# Linewidth error from temperature-dependent resist sensitivity

An electron-beam shot exposes a pattern of parallel lines in a thin resist on fused silica. The shot heats the resist, and the resist responds more strongly when warm. The five problems below find how much wider each exposed line becomes. At each **Predict** prompt, cover the text that follows and commit to an answer.

**Conventions and premises**

- $T$ is the temperature rise above the start of the shot, and $T_p$ is its value at the end, at time $\tau$.
- A dose increment $dD$ delivered at temperature rise $T$ counts as $(1+aT)\,dD$. A positive $a$ means that warm resist is more sensitive.
- The beam current is constant during the shot.
- The exposed line is the region where the effective dose reaches a fixed threshold $D_{th}$.
- The image log-slope is $\mathrm{ILS}=|d\ln D/dx|$, taken at the edges of the unheated line. Both edges have the same ILS.

## Problem 1. How does the surface warm up?

Model the substrate as a half-space with constant thermal conductivity $k$ and heat capacity per volume $C$. Heat enters at the surface with a constant flux $q$, averaged over the line pattern. The shot is large: its borders are so far from the line that heat flows in the depth direction $z$ alone. The resist takes the surface temperature. Find $T(t)$.

**Predict:** if the shot lasts four times as long at the same flux, does the final temperature rise grow by a factor of four, or by less?

### Solution

Start with a single pulse that puts energy $Q$ per area into the surface. At time $t$ after the pulse,

$$T_{pulse}(z,t)=\frac{Q}{\sqrt{\pi kCt}}\,\exp\!\left(-\frac{Cz^2}{4kt}\right).$$

This satisfies $C\,\partial T/\partial t=k\,\partial^2T/\partial z^2$. Its slope at $z=0$ is zero, so no heat leaves through the surface, and $\int_0^\infty C\,T_{pulse}\,dz=Q$, so the energy is right.

A constant flux is a sequence of pulses $q\,ds$. Heat conduction with constant properties is linear, so their surface temperatures add:

$$T(t)=\int_0^t\frac{q\,ds}{\sqrt{\pi kC(t-s)}}=2q\sqrt{\frac{t}{\pi kC}}.$$

Four times the duration gives twice the rise. Written with the final value,

$$T(t)=T_p\sqrt{t/\tau},\qquad T_p=2q\sqrt{\frac{\tau}{\pi kC}}.$$

## Problem 2. Which temperature does the dose feel?

The resist collects dose throughout the shot, while the temperature climbs from zero to $T_p$. Find the single temperature rise $\langle T\rangle$ that gives the same effective dose.

**Predict:** is $\langle T\rangle$ below $T_p/2$, equal to it, or above it? Use the shape of the square root.

### Solution

At constant current, each time interval $dt$ delivers the fraction $dt/\tau$ of the total dose $D$. The effective dose is therefore

$$D_{eff}=\int_0^\tau\left[1+aT(t)\right]\frac{D}{\tau}\,dt=D\left(1+a\langle T\rangle\right),$$

with

$$\langle T\rangle=\frac{1}{\tau}\int_0^\tau T_p\sqrt{\frac{t}{\tau}}\,dt
=T_p\int_0^1\sqrt{v}\,dv=\frac{2}{3}T_p,\qquad v=t/\tau.$$

The average lies above $T_p/2$ because $\sqrt v>v$ between the endpoints: the curve stays above the straight line from zero to $T_p$.

The relative gain in effective dose now has a compact name:

$$\varepsilon=a\langle T\rangle=\frac{2}{3}aT_p.$$

The temperature is the same across the line, so the factor $1+\varepsilon$ multiplies the whole dose profile.

## Problem 3. How far do the edges move?

Let $s$ be the distance outward from an unheated edge, so that $D(0)=D_{th}$ and $D$ falls with $s$. Find the width change to first order in $\varepsilon$.

**Predict:** does a steeper dose profile make the edge move more or less? How many edges contribute?

### Solution

The heated edge sits at $s=\delta$, where the effective dose meets the threshold:

$$(1+\varepsilon)\,D(\delta)=D(0).$$

Take logarithms:

$$\ln(1+\varepsilon)+\ln D(\delta)=\ln D(0).$$

For a smooth profile with nonzero slope at the edge, expand both terms on the left:

$$\ln(1+\varepsilon)=\varepsilon+O(\varepsilon^2),\qquad
\ln D(\delta)=\ln D(0)-\mathrm{ILS}\,\delta+O(\delta^2).$$

The first-order terms give $\delta=\varepsilon/\mathrm{ILS}$. A steeper profile moves less. Both edges move outward, so the width grows by $2\delta$:

$$\boxed{\Delta W=\frac{2\varepsilon}{\mathrm{ILS}}=\frac{4}{3}\,\frac{aT_p}{\mathrm{ILS}}}$$

The factor 4/3 has two sources: 2/3 from the dose-weighted temperature and 2 from the pair of edges.

## Problem 4. What is the ILS of a blurred line?

To obtain a length, the formula needs a dose profile. Take a model line of assumed width $w=$ 200 nm, separated from its neighbours by gaps of the same width. The intended dose is $D_0$ inside the line and zero outside. A Gaussian blur of assumed standard deviation $\sigma=$ 20 nm smooths it, and there is no background dose. The threshold is $D_{th}=D_0/2$. Find the ILS.

**Predict:** if the blur doubles, what happens to the ILS?

### Solution

Blurring the box of dose gives, at distance $s$ outside one edge,

$$D(s)=\frac{D_0}{2}\left[\operatorname{erf}\!\left(\frac{w+s}{\sqrt2\,\sigma}\right)-\operatorname{erf}\!\left(\frac{s}{\sqrt2\,\sigma}\right)\right].$$

At $s=0$ the first error function differs from 1 by $\operatorname{erfc}(w/\sqrt2\sigma)$, which is 1.5 × 10⁻²³. All lines beyond the adjacent gap together add at most half this fraction of $D_0$ at the edge. Dropping both contributions leaves an isolated edge:

$$D(s)=\frac{D_0}{2}\operatorname{erfc}\!\left(\frac{s}{\sqrt2\,\sigma}\right).$$

At the edge, $D(0)=D_0/2$, as the threshold requires, and $|dD/ds|=D_0/(\sqrt{2\pi}\,\sigma)$. Their ratio is

$$\mathrm{ILS}=\frac{1}{\sigma}\sqrt{\frac{2}{\pi}}.$$

Doubling the blur halves the ILS. For the model line, the ILS is 0.0399 per nm.

## Problem 5. Apply the result to the large shot

The shot on fused silica reaches $T_p=$ 50 K, and the resist has $a=$ 0.1 percent per K. Use the model line of Problem 4.

1. Find the first-order width error.
2. Check it against the threshold equation without linearising.
3. Find the effect of delivering the same dose over four times the duration.

**Predict:** would inserting $T_p$ in place of $\langle T\rangle$ give too large or too small an error, and by what factor?

### Solution

**Part 1.** The dose-weighted temperature rise is 33.3 K. The effective dose therefore rises by $\varepsilon=$ 3.33 percent. Each edge moves outward by 0.836 nm, and the line widens by

$\Delta W=$ **1.67 nm**.

Inserting the final temperature would give 2.51 nm, too large by the factor 3/2. That shortcut treats every electron as if it arrived at the end of the shot.

**Part 2.** Put $u=\delta/(\sqrt2\,\sigma)$. For the isolated edge, the threshold equation becomes

$$(1+\varepsilon)\operatorname{erfc}(u)=1
\quad\Longrightarrow\quad
\operatorname{erf}(u)=\frac{\varepsilon}{1+\varepsilon}.$$

**Predict:** will the solved width error lie above or below the first-order one?

Solving numerically, with the far edge of the line retained, gives a widening of 1.62 nm, which is below the first-order value. The reason follows from $\operatorname{erf}(u)=2u/\sqrt\pi+O(u^3)$. Keeping the linear term of this series gives

$$2\delta\approx\frac{1}{1+\varepsilon}\,\frac{2\varepsilon}{\mathrm{ILS}}.$$

The leading relative correction to the boxed result is thus $-\varepsilon$ for this profile.

The first-order width error is compared here with the numerical solution of the threshold equation as $T_p$ varies, with $a=$ 0.1 percent per K, $w=$ 200 nm and $\sigma=$ 20 nm held fixed. The two nearly agree at small $T_p$, but the solved curve bends below the straight first-order line as the shot gets hotter. At the marked rise of 50 K, the gap is still small.

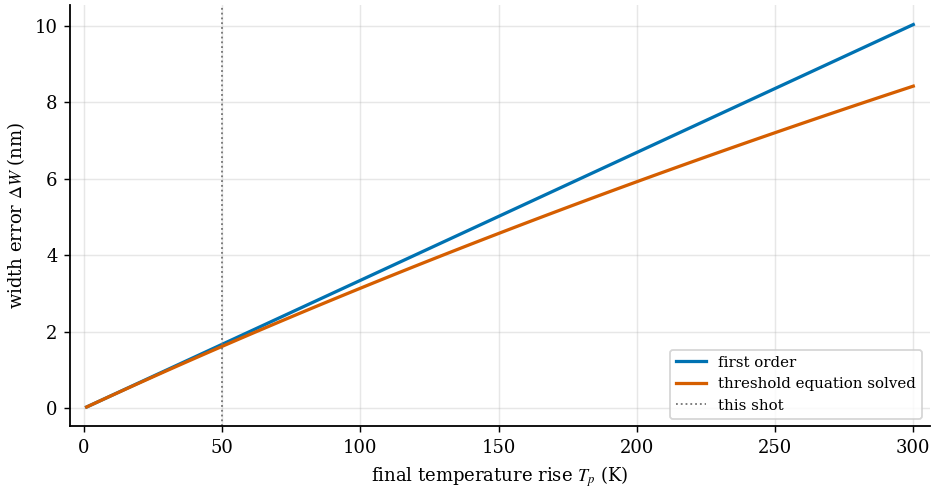

**Part 3.** At fixed dose and electron energy, the heat delivered per area, $Q_s=q\tau$, is fixed. Substitute $q=Q_s/\tau$ into the result of Problem 1:

$$T_p=\frac{2Q_s}{\sqrt{\pi kC\tau}}.$$

**Predict:** what does a fourfold $\tau$ do to the linewidth error?

It halves $T_p$. With $a$ and the ILS unchanged, it also halves the first-order width error, to 0.836 nm. The longer shot delivers the same heat, but more of it has moved into the substrate by the time the last dose arrives.